We follow one straight screw dislocation in silicon beneath a bonded cover three times as stiff as the crystal, using isotropic linear elasticity. The line starts 50 nm below the interface, under a cover of thickness $t = 20$ nm. Two image forces act on it: the stiff interface repels it, and the free top of the cover attracts it. Their sizes at the starting depth are given by the solid black and dashed blue curves in Fig. 1.

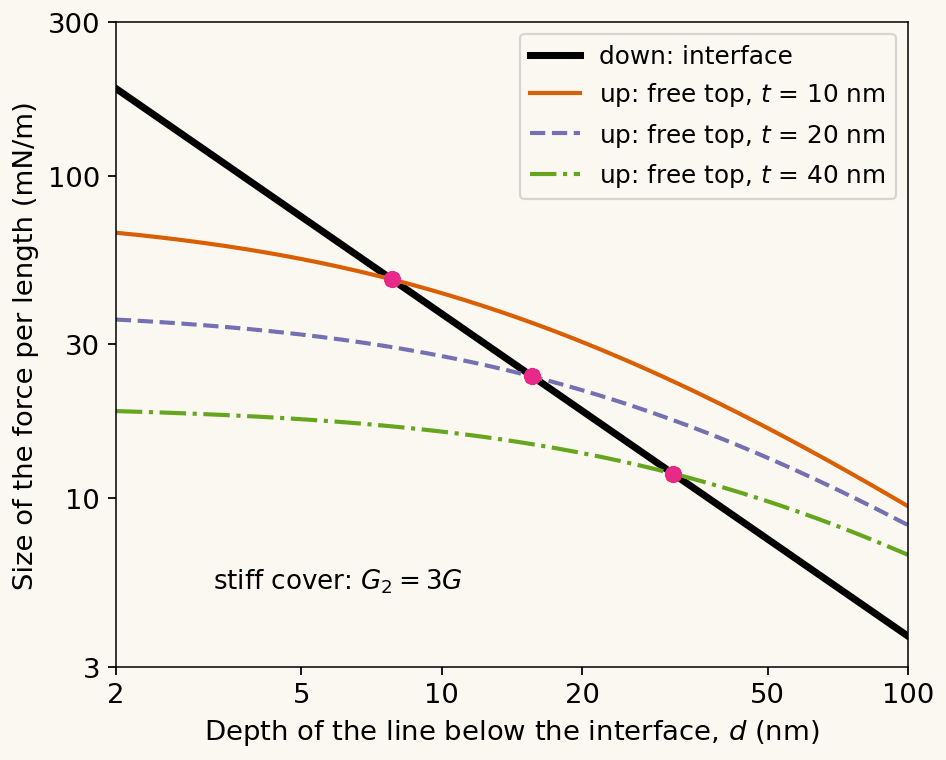

**Figure 1.** Opposing image forces per length on a screw dislocation at depth $d$ below a stiff cover, on logarithmic axes. Black: downward force from the interface, the same for every cover thickness $t$. Coloured curves: upward force due to the free top, including repeated reflections within the cover. Magenta points: zero net force. Calculated for an infinite straight line with rough silicon values (shear modulus $G = 65$ GPa, Burgers vector $b = 0.38$ nm) and an assumed cover modulus $G_2 = 3G$.

At 50 nm the dashed curve lies above the black one by about 6 mN/m, so the net force draws the line upwards. Both forces grow during the ascent, but not alike. The repulsion varies as $1/d$, whereas the attraction levels off because the free top always remains at least $t$ away from the line. The black curve therefore catches the dashed one, and the line has an equilibrium depth at the middle magenta point. This equilibrium is stable against vertical displacement: closer to the interface the black curve is the higher of the two and the line is driven back down; deeper, the order reverses.

Suppose the cover is now thickened to 40 nm while the line stays at this depth. The interface repulsion is unchanged, but the attraction drops vertically from the middle magenta point to the green curve, from about 24 to 15 mN/m. The resulting net force of roughly 9 mN/m points into the crystal, and the line's new equilibrium is the lowest magenta point. Thickening the cover thus buries the dislocation deeper. With the modulus ratio fixed, $t$ is the only length that sets the equilibrium, so the depth of the magenta point grows in proportion to $t$ and the two balanced forces fall as $1/t$.

These forces give the direction of travel, not its rate. Dividing the initial 6 mN/m by $b$ gives a stress of about 16 MPa, far below a lattice friction stress of order 1 GPa, even before the force is projected onto an inclined glide plane. Both the ascent and the later descent would therefore require thermal activation.